Dear colleague,

When you feed a measured resist linewidth forward to the gate trim etch, correct for the fraction $U/(U+M)$ of the measured deviation. Here $U$ is the wafer-to-wafer variance of the true resist linewidth and $M$ is the variance of the measuring error. The incoming variation then leaves a variance $g^2UM/(U+M)$ in the gate linewidth, where $g$ is the sensitivity of the gate linewidth to the resist linewidth. Correcting for the whole measured deviation leaves $g^2M$, which is worse than the $g^2U$ of no correction when $M>U$.

I derive this twice: first from variances alone, then from the probability of the true linewidth given the reading.

## The etch and its correction

Let $x$ be the deviation of a wafer's true resist linewidth from its known mean, and let the metrology report the deviation

$$m=x+e .$$

Both $x$ and the error $e$ have mean zero. Their variances are $U>0$ and $M>0$, and they are independent.

The nominal trim time brings a wafer of mean resist linewidth to the target gate linewidth on average. If you lengthen the trim by $\tau$, the gate linewidth deviates from target by

$$y=gx-r\tau+w .$$

The sensitivity $g\neq0$ is the change in gate linewidth per unit change in resist linewidth at fixed trim time. The rate $r>0$ is the linewidth removed per unit time, both edges counted together. The term $w$ is the etcher's own scatter, with mean zero and variance $W$, independent of $x$ and $e$.

A feedforward rule turns the reading $m$ into an estimate $h(m)$ of $x$ and cancels the effect of that estimate:

$$\tau=\frac{g}{r}\,h(m),\qquad y=g\,[x-h(m)]+w .$$

Write $\langle\cdot\rangle$ for the average over wafers. Since $w$ has mean zero and is independent of $x$ and $m$, the cross term averages to zero, and

$$\langle y^2\rangle=g^2Q+W,\qquad Q=\langle[x-h(m)]^2\rangle .$$

No choice of $h$ changes $W$, so the task is to minimise $Q$. The "residual variance" below means $g^2Q$, the part of the gate variance left by the incoming linewidth and its measurement. For $h=km$ the mean of $y$ is zero, so mean square and variance coincide. The choice $k=0$ is no compensation, and $k=1$ is full compensation.

For numbers I use a model etch with assumed parameters throughout: $g=$ 0.9, $r=$ 0.5 nm/s, and an etcher scatter $\sqrt W=$ 0.5 nm. The assumed metrology error is $\sqrt M=$ 1.0 nm. I consider two wafer populations, a broad one with assumed $\sqrt U=$ 1.5 nm and a narrow one with assumed $\sqrt U=$ 0.8 nm.

## First derivation: minimise the variance over the gain

Take the linear rule $h=km$. The uncorrected remainder is

$$x-km=(1-k)\,x-k\,e .$$

Squaring and averaging gives

$$Q(k)=(1-k)^2U+k^2M-2k(1-k)\langle xe\rangle .$$

The last term vanishes, because $x$ and $e$ are independent with mean zero. The two terms that remain pull in opposite directions. As $k$ rises from 0 to 1, the first removes true linewidth variation, while the second writes measuring error into the gate.

Differentiate:

$$Q'(k)=-2(1-k)U+2kM=2[k(U+M)-U],\qquad Q''(k)=2(U+M)>0 .$$

The derivative vanishes at

$$k^*=\frac{U}{U+M},$$

and the positive second derivative makes this the unique minimum of the quadratic. There $1-k^*=M/(U+M)$, so

$$Q(k^*)=\frac{M^2U+U^2M}{(U+M)^2}=\frac{UM}{U+M}.$$

Multiplication by $g^2$ gives the residual variance:

$$g^2Q(k^*)=\frac{g^2UM}{U+M}.$$

Adding a constant to the rule does not help. With $h=km+c$, the remainder $x-km-c$ has mean $-c$, and its mean square is $Q(k)+c^2$. The best constant is therefore zero.

The two simple policies follow by substitution:

$$Q(0)=U,\qquad Q(1)=M .$$

Full compensation replaces the true variation by the measuring error. It is harmful, in the sense of being worse than no compensation, when $M>U$. When $M<U$ it helps, but it still exceeds the minimum by

$$M-\frac{UM}{U+M}=\frac{M^2}{U+M}>0 .$$

You can also read off which gains are safe. From

$$Q(k)-Q(0)=k\,[k(U+M)-2U]$$

it follows that a gain improves on no compensation when $0<k<2k^*$. Full compensation lies inside this interval when $2U>U+M$, which is again $U>M$.

Since $Q$ is quadratic in $k$, its expansion about the minimum ends at second order:

$$Q(k)=\frac{UM}{U+M}+(U+M)(k-k^*)^2 .$$

A small mistake in the gain thus costs an amount proportional to its square.

For the model etch, the residual variances in nm² are:

| Population | $k^*$ | No compensation | Full compensation | Best gain |
|---|---|---|---|---|
| Broad | 0.692 | 1.82 | 0.810 | 0.561 |
| Narrow | 0.390 | 0.518 | 0.810 | 0.316 |

Full compensation helps the broad population and harms the narrow one, with the same metrology and the same etcher. For the narrow population the safe interval ends at $2k^*=$ 0.780, below 1. With the etcher's own scatter included, the best gain leaves the broad population with a gate standard deviation of 0.900 nm.

The plot below shows the residual variance $g^2Q(k)$ against the gain for both populations, with $g=$ 0.9 and $\sqrt M=$ 1.0 nm held fixed. Each curve falls to its minimum at $k^*$ and then rises, and the two meet at $k=1$, where only the measuring error counts. That common end lies below the broad population's starting value at $k=0$ but above the narrow one's.

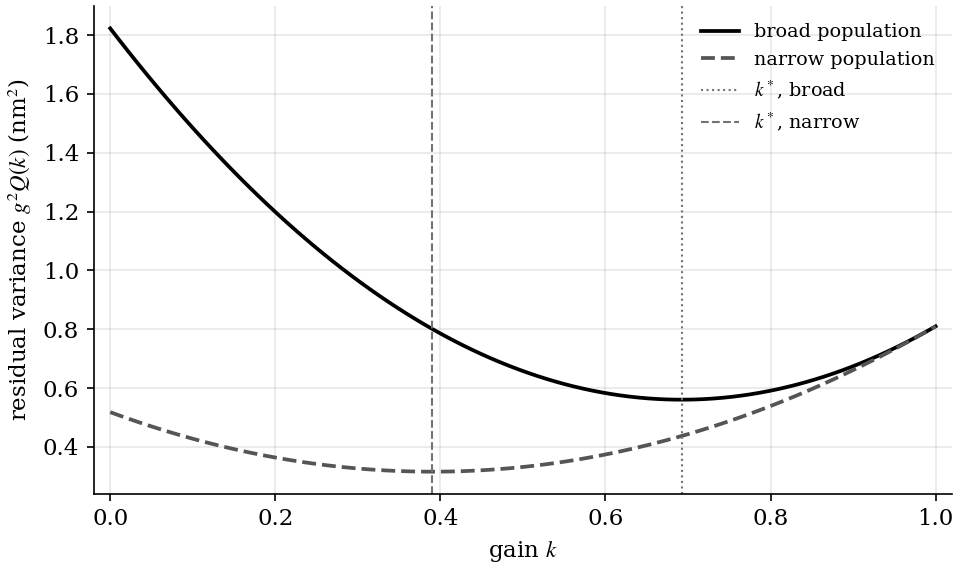

## Second derivation: infer the linewidth from the reading

Now set the gain aside and ask what one reading says about the wafer in front of you. Let $x$ and $e$ be Gaussian, in addition to the premises above. The joint probability density of a true deviation $x$ and a reading $m$ is the density of $x$ times the density of the error $m-x$:

$$p(x,m)=\frac{1}{2\pi\sqrt{UM}}\exp\!\left[-\frac12\left(\frac{x^2}{U}+\frac{(m-x)^2}{M}\right)\right].$$

Collect the powers of $x$ in the exponent, leaving out the common factor $-\tfrac12$:

$$\frac{x^2}{U}+\frac{(m-x)^2}{M}=\left(\frac1U+\frac1M\right)x^2-\frac{2mx}{M}+\frac{m^2}{M}.$$

Define $V$ by $1/V=1/U+1/M$, so that $V=UM/(U+M)$. Completing the square in $x$ gives

$$\frac{1}{V}\left(x-\frac{V}{M}m\right)^2+m^2\left(\frac1M-\frac{V}{M^2}\right).$$

The two coefficients simplify:

$$\frac{V}{M}=\frac{U}{U+M},\qquad \frac1M-\frac{V}{M^2}=\frac1M\left(1-\frac{U}{U+M}\right)=\frac{1}{U+M}.$$

Since $UM=V(U+M)$, the prefactor splits as well, and the joint density becomes a product of two normalised Gaussians:

$$p(x,m)=\frac{e^{-m^2/[2(U+M)]}}{\sqrt{2\pi(U+M)}}\;\cdot\;\frac{e^{-\frac12(x-\kappa m)^2/V}}{\sqrt{2\pi V}},\qquad \kappa=\frac{U}{U+M}.$$

The first factor is the density of readings, with variance $U+M$. The second is the density of the true deviation given the reading. It has mean $\kappa m$ and variance $V$, and this variance does not depend on $m$.

Now take any rule $h(m)$, straight or curved, with finite mean square. For wafers that share the reading $m$, write $x-h=(x-\kappa m)+(\kappa m-h)$. The second bracket is fixed once $m$ is fixed, and the first averages to zero. Hence

$$\langle[x-h(m)]^2\rangle_m=V+[\kappa m-h(m)]^2 ,$$

where the subscript marks the average at fixed reading. The square is smallest, namely zero, for

$$h(m)=\kappa m=\frac{U}{U+M}\,m .$$

This choice is best for each reading separately, so it is best on average over all readings. The residual variance is $g^2UM/(U+M)$. The fraction has come out of the inference, with no linear rule put in.

The same formula judges the simple policies. Averaging over the readings, for which $\langle m^2\rangle=U+M$, gives for full compensation, $h=m$,

$$Q=V+(1-\kappa)^2(U+M)=\frac{UM}{U+M}+\frac{M^2}{U+M}=M .$$

For no compensation, $h=0$, it gives

$$Q=V+\kappa^2(U+M)=\frac{UM}{U+M}+\frac{U^2}{U+M}=U .$$

Full compensation is again worse than none when $M>U$.

This route also shows why the reading must be shrunk. At fixed $m$ the mean error is

$$\langle e\rangle_m=m-\kappa m=\frac{M}{U+M}\,m .$$

The error has mean zero over all wafers, but not over the wafers that gave a particular nonzero reading. A high reading is, on average, partly a wide line and partly an upward error. Full compensation etches away both parts, although the second was never on the wafer.

Suppose a wafer of the broad population reads 2 nm above the mean. Its true deviation then has mean 1.38 nm and standard deviation 0.832 nm. The best rule lengthens the trim by 2.49 s, where full compensation would add 3.60 s. For the same reading in the narrow population, the best rule adds 1.40 s.

## What each route assumes

**Both routes.** The gate linewidth responds linearly to resist linewidth and trim time over the range of commands. The mean resist linewidth, $U$, $M$, $g$ and $r$ are known. The rule uses the present reading alone, and the loss is the mean square deviation from target.

The slopes matter because an error in them acts as an error in the gain. If the controller uses $\hat g$ and $\hat r$ in place of $g$ and $r$, a nominal fraction $k$ gives

$$y=g\left[x-k\,\frac{\hat g\,r}{g\,\hat r}\,m\right]+w .$$

The fraction actually applied is $k\hat g r/(g\hat r)$, and this is the number that should equal $k^*$.

**The first route** needs no distribution. It uses zero means, finite variances and the absence of correlation between $x$, $e$ and $w$. In return, it proves the rule best among straight-line rules.

You can see what the missing correlation does by restoring it. Let $\langle xe\rangle=\gamma$, as happens when the metrology has a scale error and $e$ contains a part proportional to $x$. Then

$$Q(k)=(1-k)^2U+k^2M-2k(1-k)\gamma .$$

Setting the derivative to zero gives, for $U+M+2\gamma>0$,

$$k^*=\frac{U+\gamma}{U+M+2\gamma},\qquad Q(k^*)=\frac{UM-\gamma^2}{U+M+2\gamma}.$$

The comparison between full and no compensation does not depend on $\gamma$. The factor $k(1-k)$ vanishes at both $k=0$ and $k=1$, so these policies still leave $M$ and $U$.

**The second route** needs Gaussian $x$ and $e$, independent of each other, and $w$ independent of both. In return, it proves the rule best among all rules of finite mean square, curved ones included.

The Gaussian premise cannot simply be dropped from that stronger claim. Suppose the wafers come in equal numbers from two resist tracks, with $x=+s$ from one and $x=-s$ from the other, and the track is not recorded. Then $U=s^2$. Keep the Gaussian error. Given $m$, the two tracks have weights proportional to $e^{-\frac12(m-s)^2/M}$ and $e^{-\frac12(m+s)^2/M}$, so the mean of $x$ is

$$h(m)=s\tanh\frac{sm}{M}.$$

By the same splitting of $x-h$ as before, the mean of $x$ at fixed $m$ is the best estimate, and here it is curved. Since $x^2=s^2$ on each wafer, the mean square at fixed $m$ is $s^2-h(m)^2$. By symmetry the average can be taken over the upper track, where $m=s+\sqrt M\,z$ with $z$ a standard Gaussian variable. With $a=s/\sqrt M$,

$$Q=s^2\left[1-\int_{-\infty}^{\infty}\frac{e^{-z^2/2}}{\sqrt{2\pi}}\tanh^2(a^2+az)\,dz\right].$$

For $s=$ 1.5 nm and the model metrology, this is 0.444 nm². The best straight-line rule leaves $UM/(U+M)=$ 0.692 nm². The first derivation still holds for this population, and the curved rule does better.

**Finding the two variances.** Both routes take $U$ and $M$ as known, and you can obtain them by reading each wafer twice. Let the readings be $m_1=x+e_1$ and $m_2=x+e_2$, with errors of equal variance $M$, independent of each other and of $x$. Then

$$\langle m_1m_2\rangle=U,\qquad \tfrac12\langle(m_1-m_2)^2\rangle=M .$$

Do not insert the variance of single readings for $U$. That variance is $U+M$, and the resulting fraction $(U+M)/(U+2{M})$ is too large, by

$$\frac{U+M}{U+2{M}}-\frac{U}{U+M}=\frac{M^2}{(U+M)(U+2{M})}.$$

If you then control on the average of the two readings, its error variance is $M/2$, and the best fraction rises to $U/(U+M/2)$. For the narrow population this is 0.561. Full compensation of the averaged reading leaves 0.405 nm², below the 0.518 nm² of no compensation, so the second reading moves this population from the harmful side of the threshold to the helpful one. The best fraction of the averaged reading leaves 0.227 nm².